The half-exponent law for two-step trap-assisted tunnelling

An electron can cross the barrier under a reverse-biased Schottky gate in one tunnelling step, or in two steps with a stop on a trap. We find the trap that passes the most electrons per second and show that its rate carries half the exponent of the one-step process. At each question marked "Predict", work out an answer before reading on.

Premises and conventions

P1. The barrier. A metal fills x < 0 and a semiconductor layer fills 0 < x < d. Energies are measured from the Fermi level of the metal. The elementary charge is q > 0, and the barrier height φ_B is an energy. A uniform field of magnitude F pushes electrons away from the metal, so the conduction-band edge is

U(x) = φ_B − qFx.   (1)

This is the whole potential of the model: it has no image term, and a trap leaves it unchanged whether empty or full. The band edge reaches the Fermi level at

L = φ_B/(qF).   (2)

We require d > L, so that the barrier seen from the Fermi level is a complete triangle.

P2. The electron. It moves along x and has one constant effective mass m, both in the conduction band and at energies below the band edge.

P3. Elastic tunnelling at the Fermi level. The electron keeps the energy E = 0 throughout. The trap is a point-like level at this energy, located at xₜ between 0 and L, and it holds at most one electron.

P4. The reservoirs. The temperature is zero and E = 0 is understood as the limit from below, so the metal states at this energy are full. An electron that reaches the conduction band at x = L is swept away, so the band states are empty.

P5. The rates. The rate of a tunnelling step, from a full state into empty ones, is an attempt frequency times the leading-order WKB (Wentzel–Kramers–Brillouin) factor of the stretch crossed. The attempt frequencies are constants of the model, independent of xₜ and F, and include any spin factor. They have a common value ν, except in Step 6.

P6. Sequential transfer. Entering and leaving the trap are independent random events with no phase memory between them. Different traps act independently.

Step 1. Tie the depth of the trap to its position

The local depth φₜ of a trap is the distance in energy from its level up to the conduction-band edge at the same place.

Predict: can the depth and the position be chosen independently?

They cannot, because P3 fixes the level at E = 0. The depth is then the height of the band edge itself, φₜ = U(xₜ) = φ_B − qFxₜ. Dividing by φ_B and using (2) defines the relative depth

u = φₜ/φ_B = 1 − xₜ/L.   (3)

A trap next to the metal has u near 1 and is deep. A trap next to the exit point has u near 0 and is shallow. The search for the best trap is therefore a search over the single variable u between 0 and 1.

Step 2. Find the exponent for direct tunnelling

For E = 0 and 0 < x < L, the Schrödinger equation with P2 reads

ψ″ = κ²ψ,  with  κ(x) = √(2mU(x))/ħ.

Write ψ = exp(−w). Then ψ″ = (w′² − w″)ψ, so w′² − w″ = κ². Since κ is proportional to 1/ħ, the leading part of w is of order 1/ħ. The term w′² is then of order 1/ħ² and w″ of order 1/ħ. The leading order required by P5 is thus w′ = ±κ, with the sign that makes the wave decay in the direction of crossing.

Between two points a < b the amplitude falls by the exponential of −∫κ dx, and the probability falls by the square of this. The WKB factor is therefore exp[−S(a, b)], where

S(a, b) = 2 ∫ κ(x) dx, taken from a to b.

Predict: with what powers of φ_B and F does the exponent of the whole triangle grow?

The decay constant scales as the square root of φ_B and the length scales as φ_B/F, so their product scales as φ_B^(3/2)/F. To get the coefficient, change the variable from x to U. Equation (1) gives dx = −dU/(qF), and the minus sign reverses the limits:

S(a, b) = [2√(2m)/(qħF)] ∫ √U dU, taken from U(b) to U(a).

The antiderivative of √U is (2/3)U^(3/2), so

S(a, b) = [4√(2m)/(3qħF)] [U(a)^(3/2) − U(b)^(3/2)].   (4)

For the whole barrier, U(0) = φ_B and U(L) = 0. The direct exponent is

S₀ = (4/3) √(2m) φ_B^(3/2)/(qħF).   (5)

By P5 the rate for crossing the undivided barrier is R_dir = ν exp(−S₀). This will be our reference rate.

Step 3. Split the barrier at the trap

The first step runs from the metal to the trap, where U falls from φ_B to φₜ. The second runs from the trap to the exit point, where U falls from φₜ to zero. Call their exponents S₁ and S₂.

Predict: does inserting the trap reduce the sum S₁ + S₂?

Apply (4) to each stretch, put φₜ = uφ_B, and factor out (5):

S₁ = S₀ (1 − u^(3/2)),  S₂ = S₀ u^(3/2).   (6)

Adding them gives

S₁ + S₂ = S₀.   (7)

The sum is unchanged, since the two stretches together make up the same integral as before. By P5 the rates of the two steps are

Γ₁ = ν exp(−S₁),  Γ₂ = ν exp(−S₂).   (8)

Here Γ₁ is the rate at which an empty trap fills from the metal, and Γ₂ is the rate at which a full trap empties into the band.

Step 4. Combine the two rates

Predict: is the two-step rate governed by the product of the two WKB factors, by their sum, or by something else?

By (7) the product of the two factors is exp(−S₀), the same as for direct tunnelling. But under P6 the electron need not make both crossings at once: it can wait on the trap. We must therefore follow the probability p that the trap is occupied.

The trap fills at the rate Γ₁ when it is empty, which has probability 1 − p. It empties into the band at the rate Γ₂ when it is full, which has probability p. By P4 there is no return to the metal, whose states are full, and no capture from the band, whose states are empty. Hence

dp/dt = Γ₁(1 − p) − Γ₂p.

The right side vanishes at the steady occupation

pₛ = Γ₁/(Γ₁ + Γ₂).   (9)

The difference p − pₛ obeys d(p − pₛ)/dt = −(Γ₁ + Γ₂)(p − pₛ), so it decays exponentially from any starting value. In the steady state the number of electrons delivered to the band per unit time is R = Γ₂pₛ, that is,

R = Γ₁Γ₂/(Γ₁ + Γ₂),  or  1/R = 1/Γ₁ + 1/Γ₂.   (10)

The answer to the question is that the waiting times add. One cycle consists of a mean wait 1/Γ₁ for filling and a mean wait 1/Γ₂ for emptying. Inserting (8) gives

R = ν/[exp(S₁) + exp(S₂)].   (11)

Step 5. Choose the best trap

We must make the denominator of (11) as small as possible while the sum of the exponents stays fixed by (7).

Predict: which division of S₀ is best, and does the best trap sit at the midpoint L/2?

Measure the imbalance of the two steps by

δ = (S₂ − S₁)/2 = S₀ (u^(3/2) − 1/2).   (12)

Then S₁ = S₀/2 − δ and S₂ = S₀/2 + δ. The denominator of (11) becomes exp(S₀/2)[exp(−δ) + exp(δ)], which is 2 exp(S₀/2) cosh δ. Therefore

R = (ν/2) exp(−S₀/2)/cosh δ.   (13)

The function cosh δ has its least value, 1, at δ = 0 and rises on both sides. As u goes from 0 to 1, δ increases steadily from −S₀/2 to S₀/2 and so passes through zero once. The rate thus has a single maximum, at S₁ = S₂. By (12) this requires u^(3/2) = 1/2, and (3) gives the depth and position of the best trap:

φ_opt = φ_B/2^(2/3),  x_opt = (1 − 2^(−2/3)) L.   (14)

In decimals, φ_opt = 0.630 φ_B and x_opt = 0.370 L. The best trap lies on the metal side of the midpoint. The reason is that κ is largest next to the metal, so the first half of the exponent builds up over a shorter distance than the second.

Setting δ = 0 in (13) and using (5) gives the half-exponent law:

R_max = (ν/2) exp(−S₀/2),
S₀/2 = (2/3) √(2m) φ_B^(3/2)/(qħF).   (15)

The factor 1/2 in front is the occupation of the trap: with Γ₁ = Γ₂, equation (9) gives pₛ = 1/2. Relative to the undivided barrier with the same attempt frequency, the gain is

R_max/R_dir = (1/2) exp(S₀/2),   (16)

which exceeds 1 when S₀ > 2 ln 2. At either end of the barrier, u = 0 or u = 1, equation (11) gives R = ν/[1 + exp(S₀)]. This is less than R_dir, so a trap at an end brings no gain.

Step 6. Let the attempt frequencies differ

Give the first step the attempt frequency ν₁ and the second ν₂, both constant.

Predict: does the inequality of ν₁ and ν₂ change the exponent S₀/2, the best depth, or both?

Define ν = √(ν₁ν₂) and λ = ln(ν₁/ν₂), so that ν₁ = ν exp(λ/2) and ν₂ = ν exp(−λ/2). Equation (10) still holds, and it gives

1/R = [exp(S₀/2)/ν] [exp(−δ − λ/2) + exp(δ + λ/2)].

This is (13) with δ replaced by δ + λ/2. The maximum moves to δ = −λ/2, which lies inside the barrier provided that the magnitude of λ is less than S₀. By (12) the best depth becomes

φ_opt(λ) = φ_B [(1 − λ/S₀)/2]^(2/3).   (17)

The maximum rate is still (15), with ν the geometric mean. So the depth changes and the exponent does not. If ν₁ > ν₂, the best trap is shallower and farther from the metal, and the step with the higher attempt frequency takes the larger share of the exponent S₀, since S₁ = (S₀ + λ)/2. For fixed λ, (17) tends to (14) as S₀ grows without bound. From here on we return to λ = 0.

Step 7. Change the field

Write (5) as S₀ = F₀/F, with the characteristic field

F₀ = (4/3) √(2m) φ_B^(3/2)/(qħ).   (18)

Predict: when the field is doubled, does the best trap have a different depth, a different position, or both?

The depth in (14) contains no field. The position is proportional to L and hence to 1/F, so doubling the field halves it. At each field the best traps have the same depth but lie in a different plane, the one where that depth puts their level at the Fermi energy.

Taking the best trap at each field, we have

ln(R_max/ν) = −ln 2 − F₀/(2F),  whereas  ln(R_dir/ν) = −F₀/F.

Both are straight lines against 1/F, and the two-step line has half the slope. Since F₀ is proportional to φ_B^(3/2), this halved slope equals that of direct tunnelling through a barrier of height φ_B/2^(2/3). The slope by itself therefore cannot distinguish optimal two-step transfer at the height φ_B from direct transfer at the height φ_opt.

Step 8. Move away from the best trap

Dividing (13) by (15) gives

R/R_max = 1/cosh δ.   (19)

The rate falls to half its maximum where cosh δ = 2, that is, at δ = ±δₕ with δₕ = ln(2 + √3) = 1.32. For S₀ > 2δₕ both points lie inside the barrier, and solving (12) for u gives the two depths

φ₊ = φ_B (1/2 + δₕ/S₀)^(2/3),  φ₋ = φ_B (1/2 − δₕ/S₀)^(2/3).   (20)

Predict: which step sets the exponent for a trap outside this window?

Let S_big be the larger of S₁ and S₂. The denominator of (11) lies between exp(S_big) and 2 exp(S_big), so

(ν/2) exp(−S_big) ≤ R ≤ ν exp(−S_big).

The slower step sets the rate to within a factor of two. A trap deeper than φ_opt has Γ₁ > Γ₂: it is full for more than half the time and is limited by emptying. A shallower trap is empty for more than half the time and is limited by filling. In both cases S_big exceeds S₀/2, so no single trap in the model gives an exponent below half the direct one.

Step 9. Average over traps

Add one premise: the traps whose level lies at E = 0 are spread uniformly over 0 < xₜ < L. By (3), u is then uniform between 0 and 1. By P6 their rates add, so the mean rate per trap is R_mean = ∫ R du, taken from 0 to 1.

Predict: does the half exponent survive, now that most traps are not at the optimum?

Use δ as the integration variable. From (12), u = (1/2 + δ/S₀)^(2/3), and differentiation gives

du = [2^(4/3)/(3S₀)] (1 + 2δ/S₀)^(−1/3) dδ.

With (19) the mean becomes

R_mean/R_max = [2^(4/3)/(3S₀)] K,
K = ∫ (1 + 2δ/S₀)^(−1/3) dδ/cosh δ, taken from −S₀/2 to S₀/2.   (21)

To find the limit of K for large S₀, split the range at δ = −S₀/4. In the lower part, 1/cosh δ is at most 1/cosh(S₀/4), and the power factor integrates to (3/4)2^(−2/3)S₀. The product of these two tends to zero. In the upper part, the power factor is at most 2^(1/3) and tends to 1 at each fixed δ. By the dominated convergence theorem, K tends to the integral of 1/cosh δ over the whole real line. The antiderivative is 2 arctan(exp δ), which rises from 0 to π, so K tends to π. Hence, asymptotically for large S₀,

R_mean ≈ [2^(4/3)π/(3S₀)] R_max = [2^(1/3)π/(3S₀)] ν exp(−S₀/2).   (22)

Averaging multiplies the rate by a factor proportional to 1/S₀ and leaves the exponent at S₀/2.

Numerical illustration: a Ni/Al0.25Ga0.75N gate

Take a barrier φ_B = 1.3 eV and a field F = 2 MV/cm as given. For the model layer, assume an effective mass of 0.25 times the free-electron mass, a thickness d = 20 nm and an attempt frequency ν = 10¹³ s⁻¹. The exponents and rates below rest on these assumed values and belong to the model.

Equation (2) gives L = 6.50 nm, which is less than d, as P1 requires. By (14), which needs neither the mass nor the value of ν, the best trap has the depth φ_opt = 0.819 eV and lies at x_opt = 2.41 nm from the nickel.

Equation (18) gives F₀ = 50.6 MV/cm, so the direct exponent is S₀ = 25.31 and the two-step exponent is S₀/2 = 12.66.

Predict: will a trap at the midpoint of the barrier pass more or less than a tenth of the maximum rate?

Equations (3), (6) and (19) give the following values.

u | φₜ (eV) | xₜ (nm) | S₁ | S₂ | R/R_max
1/4 | 0.325 | 4.88 | 22.15 | 3.16 | 1.51 × 10⁻⁴
1/2 | 0.650 | 3.25 | 16.36 | 8.95 | 0.0491
2^(−2/3) | 0.819 | 2.41 | 12.66 | 12.66 | 1
3/4 | 0.975 | 1.62 | 8.87 | 16.44 | 0.0454
7/8 | 1.14 | 0.812 | 4.59 | 20.72 | 6.31 × 10⁻⁴

The midpoint trap, u = 1/2, passes less than a tenth of the maximum. By (20), the traps that reach at least half the maximum have depths from 0.761 eV to 0.875 eV, which corresponds to a slab 0.569 nm thick. For uniformly spread traps, numerical integration of (21) gives R_mean/R_max = 0.1046, and the asymptotic form (22) gives 0.1042. If the attempt frequencies are assumed instead to have the ratio ν₁/ν₂ = 10 at the same geometric mean, (17) moves the best depth to 0.768 eV and leaves the maximum rate unchanged.

The two-step rate R peaks where the filling rate Γ₁ and the emptying rate Γ₂ cross, at u = 0.630. The figure shows these three rates, from (8) and (11), against the relative depth u for S₀ = 25.31 and the common attempt frequency ν = 10¹³ s⁻¹. Away from the peak R follows the slower step, filling for shallow traps and emptying for deep ones, and at both ends of the barrier it falls to practically the direct rate R_dir.

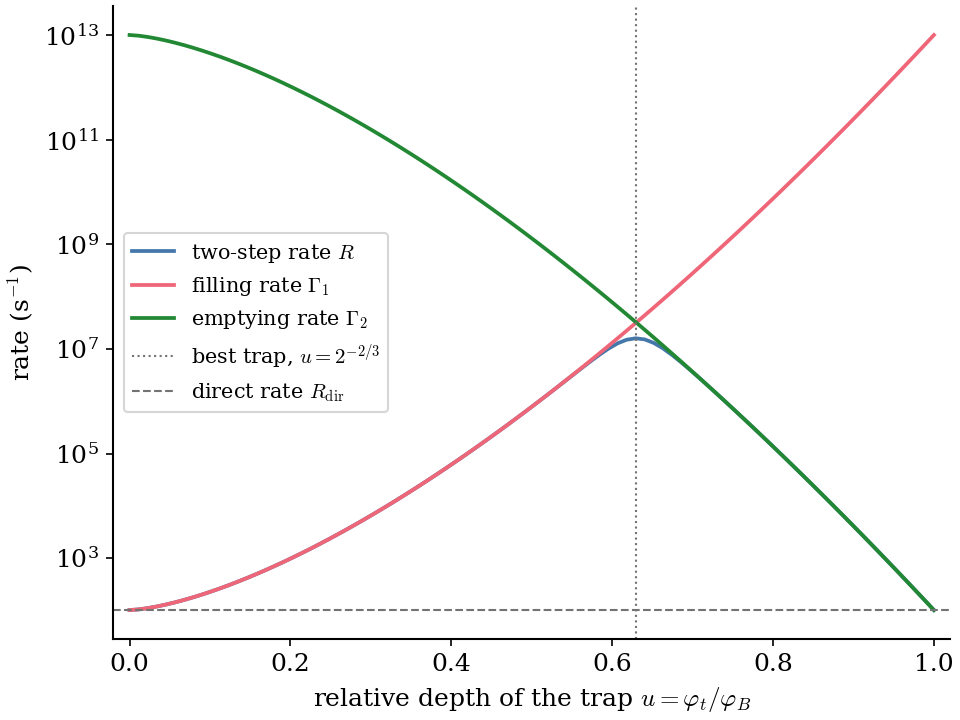

The reference rate for the undivided barrier is R_dir = 102 s⁻¹. By (15) the best trap passes R_max = 1.59 × 10⁷ electrons per second, a current of 2.55 × 10⁻¹² A. Halving the exponent thus raises the rate, according to (16), by a factor of 1.57 × 10⁵.